# Solute drag as dissipated free energy: Mo at a moving austenite–ferrite interface

**Conventions.** A planar interface moves at constant speed $v>0$ in the $+x$ direction. Ferrite (α) grows behind it and austenite (γ) is consumed ahead of it. The substitutional lattice is at rest. A is Fe, B is Mo, and $x_B$ is the fraction of substitutional sites held by Mo. $V_m$ is the volume per mole of substitutional atoms, taken equal in both phases. Fluxes are measured relative to the lattice, in moles per area and time. The coordinate $z=x-vt$ travels with the interface, and integrals without limits run from deep in ferrite to deep in austenite.

**Premises.**

- The Mo profile is steady in $z$, and far from the interface on both sides the Mo flux vanishes.
- Substitutional atoms exchange places, so $J_A=-J_B$.
- The chemical potential of carbon is uniform across the interface and the Mo profile around it.
- At this carbon potential Mo is dilute and mixes ideally on the substitutional sites.

## Problem 1: The flux that a steady profile needs

Austenite far ahead has the Mo fraction $x_0$. Find $J_B(z)$ and the Mo fraction far behind the interface.

**Solution.** The Mo concentration is $x_B(z)/V_m$. At a fixed lattice point its time derivative is $-(v/V_m)\,dx_B/dz$. Conservation equates this to $-dJ_B/dz$, so

$$\frac{dJ_B}{dz}=\frac{v}{V_m}\frac{dx_B}{dz}.$$

Far ahead $J_B=0$ and $x_B=x_0$. Integration gives

$$J_B=\frac{v\,(x_B-x_0)}{V_m}.$$

Far behind, $J_B=0$ again, hence $x_B=x_0$ there too. The growing ferrite inherits the Mo content of the austenite.

## Problem 2: From dissipation to a pressure

Express the drag pressure $P$ through the free energy dissipated by diffusion, and show that $P\ge 0$.

**Solution.** A flux $J_i$ down a potential gradient releases free energy at the rate $-J_i\,d\mu_i/dz$ per volume. Carbon contributes nothing because $d\mu_C/dz=0$. With $J_A=-J_B$ the other two terms combine to $-J_B\,d(\mu_B-\mu_A)/dz$.

A pressure $P$ that opposes motion at speed $v$ absorbs the power $Pv$ per area. Equating this to the diffusional dissipation defines the drag pressure:

$$\boxed{P=-\frac1v\int J_B\,\frac{d(\mu_B-\mu_A)}{dz}\,dz=-\frac1{V_m}\int (x_B-x_0)\,\frac{d(\mu_B-\mu_A)}{dz}\,dz}$$

For dilute Mo with diffusivity $D$ the flux law is

$$J_B=-\frac{D\,x_B}{RT\,V_m}\frac{d(\mu_B-\mu_A)}{dz}.$$

Solving it for the gradient and inserting the flux of Problem 1 gives

$$P=\frac{RT\,v}{V_m}\int\frac{(x_B-x_0)^2}{D\,x_B}\,dz .$$

The integrand is nowhere negative, so $P\ge0$ whether Mo is enriched or depleted.

## Problem 3: Equivalence with Cahn's force integral

Let $\mu_A=\mu_A^\circ(z)+RT\ln(1-x_B)$ and $\mu_B=\mu_A^\circ(z)+E(z)+RT\ln x_B$, with $E$ independent of $x_B$. Reduce $P$ to an integral over $dE/dz$ and interpret it as a force.

**Solution.** The potential difference is $\mu_B-\mu_A=E+RT\ln[x_B/(1-x_B)]$. Its mixing part contributes

$$-\frac{RT}{V_m}\int\frac{x_B-x_0}{x_B(1-x_B)}\,dx_B
=\frac{RT}{V_m}\Big[x_0\ln x_B+(1-x_0)\ln(1-x_B)\Big]_{\text{α}}^{\text{γ}}=0,$$

because $x_B=x_0$ at both ends. What remains is Cahn's form:

$$P=-\frac1{V_m}\int(x_B-x_0)\,\frac{dE}{dz}\,dz .$$

For the force, note that an atom at fixed $x$ has an energy that depends on $x$ minus the interface position. It therefore pushes the interface forward with $+dE/dz$ per mole of Mo. Adding the site term $\mu_A^\circ$, the net forward pressure is

$$\frac{1}{V_m}\left[\Delta\mu_A^\circ+\int x_B\frac{dE}{dz}dz\right]
=\frac{\Delta\mu_A^\circ+x_0\,\Delta E}{V_m}-P,$$

where $\Delta$ means γ minus α. The first term on the right is the driving pressure for transformation at unchanged $x_0$, since the mixing terms at equal composition cancel. $P$ is the amount by which solute lowers it.

In a one-phase grain boundary $\Delta E=0$, so the $x_0$ term in Cahn's integral drops out. At a phase interface it has to stay.

## Problem 4: The Mo profile in a wedge-shaped well

Let $E$ fall linearly from $E_\alpha$ at $z=-\delta$ to $E_m$ at $z=0$, then rise linearly to $E_\gamma$ at $z=\delta$. Outside, $E$ is constant. $D$ is uniform. Find $x_B(z)$.

**Solution.** Define

$$\xi=\frac z\delta,\quad u=\frac{x_B}{x_0},\quad w=\frac{v\delta}{D},\quad p=\frac{E_\alpha-E_m}{RT},\quad q=\frac{E_\gamma-E_m}{RT},$$

with $p,q>0$. In the dilute limit $\mu_B-\mu_A=E+RT\ln x_B$, and equating the two expressions for $J_B$ gives

$$\frac{du}{d\xi}+\left(w+\frac{1}{RT}\frac{dE}{d\xi}\right)u=w .$$

In ferrite the solution is $1+\text{const}\cdot e^{-w\xi}$, which diverges as $\xi\to-\infty$ unless the constant is zero. So $u=1$ up to $\xi=-1$. With $k=w-p$ and $m=w+q$, continuity then gives

| Region | $u(\xi)$ |
|---|---|
| $-1<\xi<0$ | $\left[w-p\,e^{-k(\xi+1)}\right]/k$ |
| $0<\xi<1$ | $w/m+(u_c-w/m)\,e^{-m\xi}$ |
| $\xi>1$ | $1+(u_e-1)\,e^{-w(\xi-1)}$ |

where

$$u_c=\frac{w-p\,e^{-k}}{k},\qquad u_e=\frac wm+\left(u_c-\frac wm\right)e^{-m}.$$

At $k=0$ the limit $k\to0$ is meant. In the left half $du/d\xi=p\,e^{-k(\xi+1)}>0$, so $u_c>1$. In the right half $u$ falls, because $u_c>1>w/m$. The interface centre thus carries the peak $u_c$.

## Problem 5: Closed form, limits and location of the dissipation

Evaluate $P$ for this profile. Find its limits at low and high speed, and the part dissipated in the austenite ahead of the interface.

**Solution.** Cahn's form needs the integrals of $u-1$ over the two halves of the well:

$$I_-=\frac pk\left(1-\frac{1-e^{-k}}{k}\right),\qquad
I_+=-\frac qm+\left(u_c-\frac wm\right)\frac{1-e^{-m}}{m}.$$

The slope of $E/RT$ is $-p$ on the left and $+q$ on the right, so

$$P=\frac{RT\,x_0}{V_m}\,\Pi,\qquad \Pi=p\,I_- - q\,I_+ .$$

**Low speed.** For $w\to0$ we have $k\to-p$, $m\to q$ and $u_c\to e^{p}$. Inserting these,

$$\Pi\to (q-p)-1+e^{-(q-p)} .$$

This vanishes for $p=q$, as in a one-phase boundary, and is positive for $p\ne q$.

**High speed.** For $w\to\infty$, $wI_-\to p$ and $wI_+\to-q$. Hence $w\,\Pi\to p^2+q^2$, and the drag falls as $1/v$.

**Ahead of the interface.** For $\xi>1$, $E$ is constant and Cahn's integrand is zero. The dissipation there comes from the mixing term:

$$\Pi_{\text{ahead}}=-\int_{u_e}^{1}\frac{u-1}{u}\,du=u_e-1-\ln u_e\ \ge 0 .$$

The two forms agree in total but distribute the integrand differently in space. Cutting the dissipation integral off at $\xi=1$ would lose $\Pi_{\text{ahead}}$. For $w\to0$, $u_e\to e^{-(q-p)}$, and $\Pi_{\text{ahead}}$ becomes the whole low-speed limit found above.

## Problem 6: Mo at the austenite–ferrite interface in Fe-C-Mo

An interface moves at 10 nm/s into austenite with $x_0=$ 0.01 at 1050 K. Calculate the drag pressure, check it through the dissipation, and compare other speeds.

The model uses these assumed parameters, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| $V_m$ | 7 cm³/mol |
| $E_\alpha-E_m$ | 10 kJ/mol |
| $E_\gamma-E_m$ | 15 kJ/mol |
| half-width $\delta$ | 0.5 nm |
| $D$ of Mo | 5 × 10⁻¹⁸ m²/s |

**Solution.** The reduced quantities are $p=$ 1.15, $q=$ 1.72 and $w=$ 1. The pressure scale $RTx_0/V_m$ is 12.5 MPa. With $\Pi=$ 0.674, the closed form gives

**$P=$ 8.41 MPa**, or 58.8 J per mole of substitutional atoms.

The check uses the squared-flux integral of Problem 2. In reduced form it is $\Pi=w\int (u-1)^2/u\;d\xi$, taken over the well and the austenite ahead. Numerical integration gives 8.41 MPa, in agreement with the force result.

The same formulas at four speeds give:

| $v$ (nm/s) | peak $u_c$ | austenite edge $u_e$ | $P$ (MPa) | share dissipated ahead (%) |
|---|---|---|---|---|
| 1 | 3.02 | 0.536 | 2.93 | 67.7 |
| 10 | 2.23 | 0.491 | 8.41 | 30.0 |
| 100 | 1.13 | 0.853 | 4.28 | 3.48 |
| 1000 | 1.01 | 0.983 | 0.520 | 0.346 |

Three consequences follow for this model:

- **The drag passes through a maximum.** Of the four speeds, 10 nm/s gives the largest $P$. The low-speed limit is 1.71 MPa, which is not zero because $E_\gamma\ne E_\alpha$.
- **Mo is depleted ahead of the interface.** At all four speeds $u_e<1$, although the interface centre is enriched. The depleted austenite still dissipates free energy.
- **The dissipation moves into the interface as $v$ rises.** The share in the austenite ahead falls from row to row.

The highest Mo fraction in the table is $u_cx_0=$ 0.0302, at the lowest speed.

The drag pressure $P$ and the part of it dissipated in the austenite ahead are plotted against the interface speed, with $T=$ 1050 K, $x_0=$ 0.01 and the assumed parameters of the model held fixed. At low speed both curves approach the same limit of 1.71 MPa, so nearly all the dissipation lies ahead of the interface. The total peaks between 10 and 100 nm/s, where most of the dissipation has moved into the interface, and then falls.

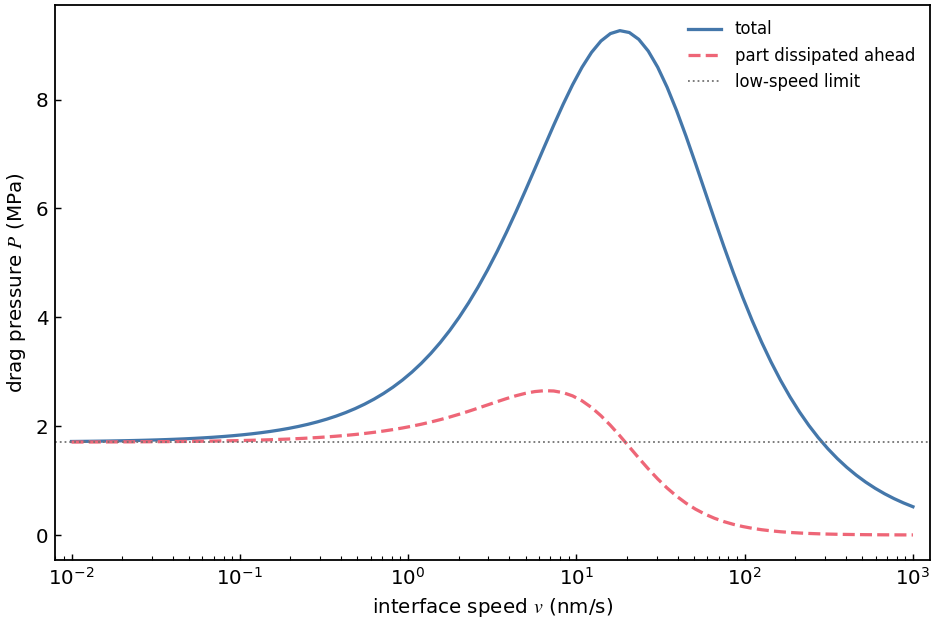

